\section{Thermofield mapping and the response of a hot Ohmic bath}

\subsection{From a thermal bath to a vacuum bath}

A system with Hamiltonian $H_S$ is coupled through a dimensionless Hermitian operator $S$ to independent bosonic modes of frequencies $\omega_k>0$:
\begin{equation}
H=H_S+\sum_k\hbar\omega_k b_k^\dagger b_k+\hbar SX,\qquad X=\sum_k g_k(b_k+b_k^\dagger).
\end{equation}
The couplings $g_k$ are real, all frequencies are angular, and the spectral density is defined without a factor $\pi$ as $J(\omega)=\sum_k g_k^2\delta(\omega-\omega_k)$. At $t=0$ the system is uncorrelated with the bath, which is in the thermal state of its free Hamiltonian. We write $\beta=1/k_BT$, $\omega_T=k_BT/\hbar$ and $n(\omega)=1/(e^{\beta\hbar\omega}-1)$.

Give each mode an uncoupled partner $\tilde b_k$ with Hamiltonian $-\hbar\omega_k\tilde b_k^\dagger\tilde b_k$. With $n_k=n(\omega_k)$, define new bosons by the Bogoliubov transformation
\begin{equation}
b_k=\sqrt{n_k+1}\,a_k+\sqrt{n_k}\,\tilde a_k^\dagger,\qquad
\tilde b_k=\sqrt{n_k+1}\,\tilde a_k+\sqrt{n_k}\,a_k^\dagger .
\end{equation}
In the number basis of $b_k$ and $\tilde b_k$, the state annihilated by $a_k$ and $\tilde a_k$ is
\begin{equation}
|0_k\rangle=\frac{1}{\sqrt{n_k+1}}\sum_{m=0}^\infty\Big(\frac{n_k}{n_k+1}\Big)^{m/2}|m,m\rangle .
\end{equation}
Since $n_k/(n_k+1)=e^{-\beta\hbar\omega_k}$, the trace over the partner leaves the thermal state of $b_k$. The partners interact with nothing, so evolution from this vacuum gives the same reduced density matrix of the system as evolution from the thermal state, for any $H_S$ and any coupling strength. Substitution gives $b_k^\dagger b_k-\tilde b_k^\dagger\tilde b_k=a_k^\dagger a_k-\tilde a_k^\dagger\tilde a_k$ and
\begin{equation}
X=\sum_k g_k\Big[\sqrt{n_k+1}\,(a_k+a_k^\dagger)+\sqrt{n_k}\,(\tilde a_k+\tilde a_k^\dagger)\Big].
\end{equation}
Each thermal mode has become two empty modes, one at $+\omega_k$ with weight $g_k^2(n_k+1)$ and one at $-\omega_k$ with weight $g_k^2n_k$. Because $\coth(\beta\hbar\omega/2)=2n(\omega)+1$ is odd in $\omega$, a single spectral density on the whole real axis describes both:
\begin{equation}\label{eq:tf-Jb}
J_\beta(\omega)=\tfrac12\,\mathrm{sign}(\omega)\,J(|\omega|)\Big[1+\coth\frac{\beta\hbar\omega}{2}\Big].
\end{equation}
The correlation function $C(t)=\langle X(t)X(0)\rangle$ of the free thermal bath equals that of this vacuum bath,
\begin{equation}\label{eq:tf-C}
C(t)=\int_0^\infty\! J(\omega)\big[(n+1)e^{-i\omega t}+n\,e^{i\omega t}\big]d\omega=\int_{-\infty}^\infty\! J_\beta(\omega)\,e^{-i\omega t}\,d\omega .
\end{equation}
For $\omega>0$ the two halves of the axis are related by
\begin{equation}\label{eq:tf-db}
J_\beta(-\omega)=e^{-\beta\hbar\omega}J_\beta(\omega),\qquad J_\beta(\omega)-J_\beta(-\omega)=J(\omega).
\end{equation}
The first relation is detailed balance. The second makes the odd part of $J_\beta$, and with it $\mathrm{Im}\,C(t)$, independent of temperature.

A lead of spinless fermions $c_k$ couples to a level $d$ through $\hbar\sum_k g_k(d^\dagger c_k+c_k^\dagger d)$. Its energies $\hbar\omega_k$ are measured from the chemical potential and take either sign, its spectral density $J_F$ is defined like $J$, and its occupation is $f(\omega)=1/(e^{\beta\hbar\omega}+1)$. Give each mode an uncoupled partner $\tilde c_k$ of the same frequency and rotate:
\begin{equation}
c_k=\sqrt{1-f_k}\,c_{1k}+\sqrt{f_k}\,c_{2k},\qquad
\tilde c_k=-\sqrt{f_k}\,c_{1k}+\sqrt{1-f_k}\,c_{2k}.
\end{equation}
The rotation preserves the form of the free Hamiltonian. With band 1 empty and band 2 filled, each $c_k$ is independently occupied with probability $f_k=f(\omega_k)$, which is the thermal state. The lead thus splits into a vacuum of particles and a vacuum of holes, with weights
\begin{equation}\label{eq:tf-F}
J_1=J_F\,(1-f),\qquad J_2=J_F\,f=e^{-\beta\hbar\omega}J_1,\qquad J_1+J_2=J_F .
\end{equation}
For bosons the difference of the two weights is independent of temperature; for fermions their sum is.

\subsection{The reference case}

Take a model of a two-level defect in a gate oxide, with $H_S=\hbar\Omega\sigma_z/2$, $S=\sigma_z/2$ and the Ohmic density $J(\omega)=\eta\,\omega\,e^{-\omega/\omega_c}$. The values $\eta=$ 0.002, $\hbar\omega_c=$ 5 meV and $\hbar\Omega=$ 3 meV are assumed and are taken to be independent of temperature; all numbers below belong to this model. The temperature is $T=$ 300 K, and the defect is examined at $t_0=$ 4 ps. In terms of
\begin{equation}
\kappa=\omega_T/\omega_c,\qquad u=\omega_c t,
\end{equation}
the reference case has $\kappa=$ 5.17 and $u_0=\omega_ct_0=$ 30.4. High temperature means an expansion in $1/\kappa$.

Equation~\eqref{eq:tf-Jb} gives
\begin{equation}\label{eq:tf-ohm}
J_\beta(\omega)=\frac{\eta\,\omega\,e^{-|\omega|/\omega_c}}{1-e^{-\omega/\omega_T}}
=\eta\,e^{-|\omega|/\omega_c}\Big(\omega_T+\frac{\omega}{2}+\frac{\omega^2}{12\,\omega_T}+\dots\Big),
\end{equation}
where the series is for $|\omega|\ll\omega_T$. The zero of $J$ at the origin cancels the pole of $n$ and leaves the finite value $J_\beta(0)=\eta\omega_T$. The total weight follows from $\coth(\omega/2\omega_T)=1+2\sum_{m\ge1}e^{-m\omega/\omega_T}$ by termwise integration:
\begin{equation}\label{eq:tf-C0}
C(0)=\eta\omega_c^2\big[1+2\kappa^2\psi'(1+\kappa)\big]\simeq2\eta\,\omega_T\omega_c .
\end{equation}
Here $\psi'(1+\kappa)=\sum_{m\ge1}(m+\kappa)^{-2}$ is the trigamma function, and the last form is the leading term for large $\kappa$.

Since $S$ commutes with $H_S$, the populations of the defect are constant. For $\sigma_z=\pm1$, a mode of coupling $g$ and frequency $\omega$ of either sign is driven from its vacuum into a coherent state of amplitude $\pm(g/2\omega)(e^{-i\omega t}-1)$, with the same phase factor in both cases. The two states have the overlap $\exp[-g^2(1-\cos\omega t)/\omega^2]$. Multiplying over all modes, we find that the modulus of the off-diagonal element of the defect's density matrix is reduced by the coherence factor $D=e^{-\Phi}$, where
\begin{equation}\label{eq:tf-Phi}
\Phi(t)=\int_{-\infty}^\infty J_\beta(\omega)\,\frac{1-\cos\omega t}{\omega^2}\,d\omega .
\end{equation}
The kernel is even and non-negative, with area $\pi t$ and width of order $1/t$. For a bounded $J_\beta$ that is continuous at the origin, the substitution $y=\omega t$ and dominated convergence give the dephasing rate
\begin{equation}\label{eq:tf-rate}
\gamma_\varphi=\lim_{t\to\infty}\frac{\Phi(t)}{t}=\pi J_\beta(0)=\pi\eta\,\omega_T .
\end{equation}

For finite times, fold Eq.~\eqref{eq:tf-Phi} onto $\omega>0$, where the weight becomes $J\coth(\omega/2\omega_T)$, and expand the hyperbolic cotangent as before. Each term has the form $\int_0^\infty e^{-a\omega}(1-\cos\omega t)\,d\omega/\omega=\frac12\ln(1+t^2/a^2)$. The product formula $\prod_{m\ge0}[1+y^2/(x+m)^2]=\Gamma(x)^2/|\Gamma(x+iy)|^2$ sums the series to
\begin{equation}\label{eq:tf-closed}
\Phi=\frac{\eta}{2}\ln(1+u^2)+2\eta\ln\frac{\Gamma(1+\kappa)}{|\Gamma(1+\kappa+i\kappa u)|}.
\end{equation}
The high-temperature form $\Phi_0$ results from replacing $\coth y$ by $1/y$. The expansion $\coth y=1/y+\sum_{m\ge1}2y/(y^2+m^2\pi^2)$ shows that $0<\coth y-1/y<y/3$ for $y>0$, so that for $t>0$
\begin{equation}\label{eq:tf-high}
\Phi_0=2\eta\kappa\Big[u\arctan u-\tfrac12\ln(1+u^2)\Big],\qquad 0<\Phi-\Phi_0<\frac{\eta}{6\kappa}.
\end{equation}
The reference case has $\gamma_\varphi=$ 247 ns$^{-1}$, $\Phi(t_0)=$ 0.896 and $D(t_0)=$ 0.408. The bound on $\Phi-\Phi_0$ is 0.000064.

\subsection{The question}

In which direction, and by how much, does the behaviour of the defect change in each of the following cases?
\begin{enumerate}
\item[(a)] The temperature is doubled.
\item[(b)] The cutoff $\omega_c$ is doubled at fixed $\eta$.
\item[(c)] The Ohmic power of $\omega$ in $J$ is changed from $1$ to $1/2$ or $3/2$.
\item[(d)] The coupling is turned to $S=\sigma_x/2$, and then the splitting $\Omega$ is doubled.
\item[(e)] The temperature is doubled for a level coupled to a fermionic lead, and the response is compared with that of the defect in (d).
\end{enumerate}
Parameters that are not named keep their reference values.

\subsection{(a) Doubling the temperature}

\paragraph{Reasoning.} Heating raises $n$ and adds equal weight at $\omega$ and $-\omega$. The kernel in Eq.~\eqref{eq:tf-Phi} is non-negative, so $\Phi$ rises and the coherence falls at every $t>0$. The leading term of Eq.~\eqref{eq:tf-ohm} is proportional to $T$, which suggests that $\Phi$ doubles and $D$ is squared. The next even term is proportional to $1/T$, so the factor should fall just short of $2$. The total weight roughly doubles while the difference between the two half axes stays fixed. The share of the weight at negative frequencies should therefore move about halfway towards $1/2$.

\paragraph{Calculation.} By Eq.~\eqref{eq:tf-rate} the rate doubles to 494 ns$^{-1}$. At finite time the identity $2\coth y-\coth(y/2)=\tanh(y/2)$ gives
\begin{equation}
2\Phi(t;T)-\Phi(t;2T)=\int_0^\infty J(\omega)\tanh\Big(\frac{\omega}{4\omega_T}\Big)\frac{1-\cos\omega t}{\omega^2}\,d\omega .
\end{equation}
The integral is positive, and $\tanh z<z$ bounds it by $\eta/4\kappa$. Equation~\eqref{eq:tf-closed} with $\kappa\to2\kappa$ yields $\Phi(t_0)=$ 1.79, which is 1.99989 times the reference value. The coherence factor falls from 0.408 to 0.167.

By Eq.~\eqref{eq:tf-db} the positive half axis carries more weight than the negative one by $\int_0^\infty J\,d\omega=\eta\omega_c^2$. The share at negative frequencies is therefore
\begin{equation}
\frac12\Big[1-\frac{\eta\omega_c^2}{C(0)}\Big]\simeq\frac12-\frac{1}{4\kappa}.
\end{equation}
With the full Eq.~\eqref{eq:tf-C0} it rises from 0.452 to 0.476, so its distance from $1/2$ is about halved.

\subsection{(b) Doubling the cutoff}

\paragraph{Reasoning.} A larger cutoff widens $J_\beta$ and leaves its height at the origin unchanged. The total weight $C(0)$ should roughly double, as in (a), but $\gamma_\varphi$ stays the same. Since $J_\beta$ grows at every $\omega\ne0$, the exponent $\Phi$ must still rise at finite time.

To estimate the rise, note that the cutoff removes about $\eta\omega_T|\omega|/\omega_c$ from a flat spectrum for $|\omega|<\omega_c$. For $|\omega|>1/t$ the kernel averages to $1/\omega^2$. Integration between $1/t$ and $\omega_c$ on both half axes puts $\Phi$ below $\gamma_\varphi t=\pi\eta\kappa u$ by about $2\eta\kappa\ln u$. Doubling $\omega_c$ halves $\kappa$ and recovers about half of this deficit. The predicted relative rise is $\ln u_0/(\pi u_0)$, or 3.6\,\%.

\paragraph{Calculation.} For $u\gg1$, Eq.~\eqref{eq:tf-high} becomes
\begin{equation}
\Phi_0=\gamma_\varphi t-2\eta\kappa\,(1+\ln u)+O(u^{-2}).
\end{equation}
The change replaces $\kappa$ by $\kappa/2$ and $u$ by $2u$, so to this order
\begin{equation}
\Delta\Phi_0=\eta\kappa\Big(1+\ln\frac u2\Big).
\end{equation}
At $t_0$ this is 0.0385, and the full Eq.~\eqref{eq:tf-closed} gives 0.0385. The exponent rises by 4.3\,\%, and $D$ falls to 0.393. Meanwhile Eq.~\eqref{eq:tf-C0} shows that $C(0)$ is multiplied by 2.04. Changes (a) and (b) thus each about double the variance of $X$, yet (a) nearly doubles $\Phi(t_0)$ and (b) raises it by less than a twentieth. The weight added in (b) vanishes at the origin, where the kernel is concentrated, and its relative effect tends to zero as $t\to\infty$.

\subsection{(c) Changing the power law}

\paragraph{Reasoning.} Let $J(\omega)=\eta\omega_c(\omega/\omega_c)^se^{-\omega/\omega_c}$ with $0<s<2$, which keeps $J(\omega_c)$ fixed. Near the origin Eq.~\eqref{eq:tf-Jb} gives
\begin{equation}
J_\beta(\omega)\simeq\eta\,\omega_T\,(|\omega|/\omega_c)^{s-1}.
\end{equation}
A finite, nonzero $J_\beta(0)$ therefore requires $s=1$. For $s=3/2$ the weight vanishes at the origin. For $s=1/2$ it diverges there, but integrably, so that $C(0)$ remains finite. For $u\gg1$ the kernel samples frequencies of order $1/t$, where the weight differs from the Ohmic one by the factor $u^{1-s}$. We predict that $\Phi$ is multiplied by about $\sqrt u$ for $s=1/2$ and divided by about $\sqrt u$ for $s=3/2$.

\paragraph{Calculation.} With $x=\omega/\omega_c$, the high-temperature form of Eq.~\eqref{eq:tf-Phi} is
\begin{equation}\label{eq:tf-s}
\begin{split}
\Phi_0&=2\eta\kappa\int_0^\infty x^{s-3}e^{-x}(1-\cos ux)\,dx\\
&=2\eta\kappa\,\Gamma(s-2)\Big\{1-(1+u^2)^{1-s/2}\cos\big[(2-s)\arctan u\big]\Big\}.
\end{split}
\end{equation}
The second line is Euler's integral for $s>2$. It extends to $s>0$ by analytic continuation, with Eq.~\eqref{eq:tf-high} as its limit at $s=1$. The inequality for $\coth y$, together with $1-\cos ux\le2$, gives $0<\Phi-\Phi_0<\eta\Gamma(s)/3\kappa$. At $t_0$ the results are as follows, with ratios taken relative to $s=1$.
\begin{center}
\begin{tabular}{cccccc}
$s$ & $J_\beta(0)$ & $\Phi_0$ & $e^{-\Phi_0}$ & predicted ratio & calculated ratio\\ \hline
$1/2$ & $\infty$ & 5.55 & 0.0039 & 5.51 & 6.19\\
$1$ & $\eta\omega_T$ & 0.896 & 0.408 & 1 & 1\\
$3/2$ & $0$ & 0.217 & 0.805 & 0.181 & 0.242
\end{tabular}
\end{center}
Both predictions have the right direction and lie within a factor $3/2$ of the calculated ratios. For $u\to\infty$, Eq.~\eqref{eq:tf-s} fixes the prefactors that the estimate left open. In terms of the Ohmic rate $\gamma_\varphi$,
\begin{equation}
\frac{\Phi_0}{\gamma_\varphi t}\simeq\frac43\sqrt{\frac{2u}{\pi}}\quad(s=\tfrac12),\qquad
\frac{\Phi_0}{\gamma_\varphi t}\simeq2\sqrt{\frac{2}{\pi u}}\quad(s=\tfrac32).
\end{equation}
The exponent grows as $t^{3/2}$ in the first case and as $t^{1/2}$ in the second, so neither has a finite, nonzero dephasing rate.

The plot below follows the exponent in time for the reference case ($\eta=$ 0.002, $\hbar\omega_c=$ 5 meV, $T=$ 300 K) and for changes (a) to (c), using the full $\Phi$ for the Ohmic baths and $\Phi_0$ for the other two. At short times doubling the temperature and doubling the cutoff both about double $\Phi$, but at long times only the hotter bath keeps this factor, while the curve for the larger cutoff rejoins the reference. Only a change of the power law alters the late slope on these logarithmic axes, from $1$ to $3/2$ for $s=1/2$ and to $1/2$ for $s=3/2$.

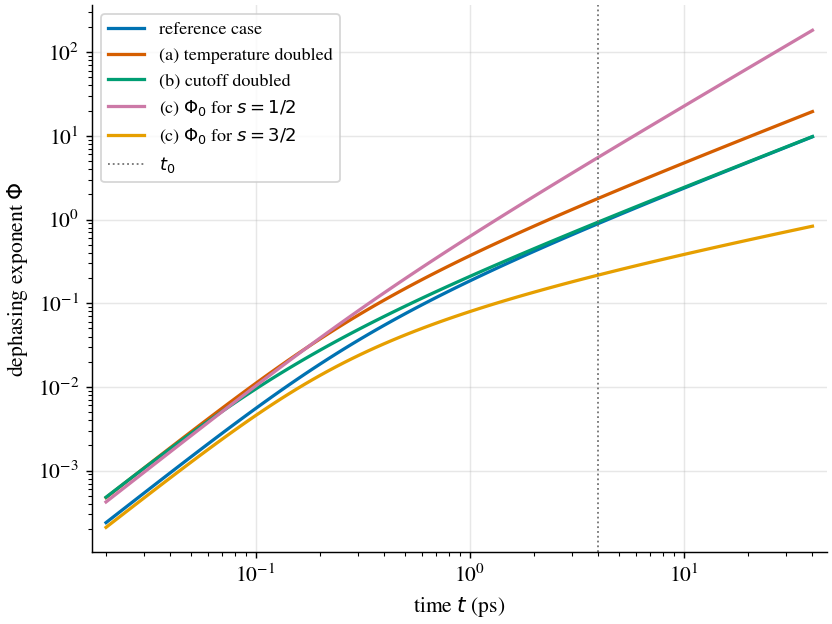

\subsection{(d) Turning the coupling and doubling the splitting}

\paragraph{Reasoning.} With $S=\sigma_x/2$ the Ohmic bath drives transitions between the two levels. We work to second order in the coupling and take the resulting rates to be small compared with $\Omega$, $\omega_c$ and $\omega_T$, so that the golden rule applies. A vacuum has no quanta to give up, and each transition must create one: at $+\Omega$ when the defect goes down, at $-\Omega$ when it goes up. The matrix element of $S$ is $1/2$, hence
\begin{equation}\label{eq:tf-gr}
\gamma_\downarrow=\frac{\pi}{2}J_\beta(\Omega),\qquad\gamma_\uparrow=\frac{\pi}{2}J_\beta(-\Omega).
\end{equation}
The populations relax at the rate $\gamma_1=\gamma_\downarrow+\gamma_\uparrow$, which is $\pi$ times the even part of $J_\beta$ at $\Omega$. For $\Omega\ll\omega_T$, Eq.~\eqref{eq:tf-ohm} predicts $\gamma_1\simeq\gamma_\varphi e^{-\Omega/\omega_c}$, where $e^{-\Omega/\omega_c}=$ 0.549. Doubling $\Omega$ should lower $\gamma_1$ by this factor once more, because the linear growth of $J$ cancels against the fall of $n$ and leaves the cutoff factor. The stationary polarization $P$, the lower population minus the upper, is the ratio of the odd part of $J_\beta$ to the even part. It should nearly double.

\paragraph{Calculation.} Equations~\eqref{eq:tf-Jb} and \eqref{eq:tf-gr} give
\begin{equation}
\gamma_1=\frac{\pi}{2}\,\eta\,\Omega\,e^{-\Omega/\omega_c}\coth\frac{\Omega}{2\omega_T},\qquad
P=\frac{\gamma_\downarrow-\gamma_\uparrow}{\gamma_1}=\tanh\frac{\Omega}{2\omega_T}.
\end{equation}
The vacuum bath thus brings the populations to the Boltzmann ratio $e^{-\beta\hbar\Omega}$. At the reference splitting, $\Omega/\omega_T=$ 0.116, and the rates are $\gamma_\downarrow=$ 71.7 ns$^{-1}$ and $\gamma_\uparrow=$ 63.9 ns$^{-1}$. Their sum is 0.549 times $\gamma_\varphi$ and 0.030 times $\Omega$, the smallest of the three frequencies in the premise. The addition formula for the hyperbolic tangent gives the response to doubling:
\begin{equation}
\frac{\gamma_1(2\Omega)}{\gamma_1(\Omega)}=e^{-\Omega/\omega_c}\big[1+P(\Omega)^2\big],\qquad
\frac{P(2\Omega)}{P(\Omega)}=\frac{2}{1+P(\Omega)^2}.
\end{equation}
The relaxation rate falls from 136 to 74.7 ns$^{-1}$, a factor of 0.551. The polarization rises from 0.0580 to 0.116, a factor of 1.99. Both factors agree with the predictions to better than one percent.

\subsection{(e) Heating a fermionic lead}

\paragraph{Reasoning.} Let the defect be a single level at $\hbar\Omega$ above the chemical potential of a lead. Take $J_F$ to be flat, with the assumed value $\gamma_F=2\pi J_F=$ 100 ns$^{-1}$, and use the golden rule under the premise $\gamma_F\ll\omega_T$. An electron leaves the level into the empty band and enters it from the filled band, so Eq.~\eqref{eq:tf-F} gives
\begin{equation}
\gamma_{\rm out}=\gamma_F\,[1-f(\Omega)],\qquad\gamma_{\rm in}=\gamma_F\,f(\Omega).
\end{equation}
For the bosonic bath of (d), heating adds the same amount to both rates, and $\gamma_1$ should nearly double with $T$. For the lead the sum of the weights is fixed, so heating transfers weight from one band to the other. Above the chemical potential $f$ rises with temperature: $\gamma_{\rm in}$ must rise and $\gamma_{\rm out}$ must fall by the same amount. From $f\simeq1/2-\Omega/4\omega_T$, the predicted shift on doubling $T$ is $\gamma_F\Omega/8\omega_T$, or 1.45 ns$^{-1}$.

\paragraph{Calculation.} For the bosonic bath at the reference splitting,
\begin{equation}
\frac{\gamma_1(2T)}{\gamma_1(T)}=\frac{2}{1+\tanh^2(\Omega/4\omega_T)},
\end{equation}
which equals 1.998; each of the two rates gains 67.7 ns$^{-1}$. For the lead, $f(\Omega)=\frac12[1-\tanh(\Omega/2\omega_T)]$ gives
\begin{equation}
\Delta\gamma_{\rm in}=-\Delta\gamma_{\rm out}=\frac{\gamma_F}{2}\Big[\tanh\frac{\Omega}{2\omega_T}-\tanh\frac{\Omega}{4\omega_T}\Big].
\end{equation}
This shift is 1.45 ns$^{-1}$, within one percent of the prediction. The rate $\gamma_{\rm in}$ rises from 47.10 to 48.55 ns$^{-1}$, and $\gamma_{\rm out}$ falls from 52.90 to 51.45 ns$^{-1}$. The shift is odd in $\Omega$ and reverses for a level below the chemical potential. The stationary occupation $f(\Omega)$ moves from 0.471 to 0.485, while the rate at which it is approached, $\gamma_{\rm in}+\gamma_{\rm out}=\gamma_F$, is unchanged.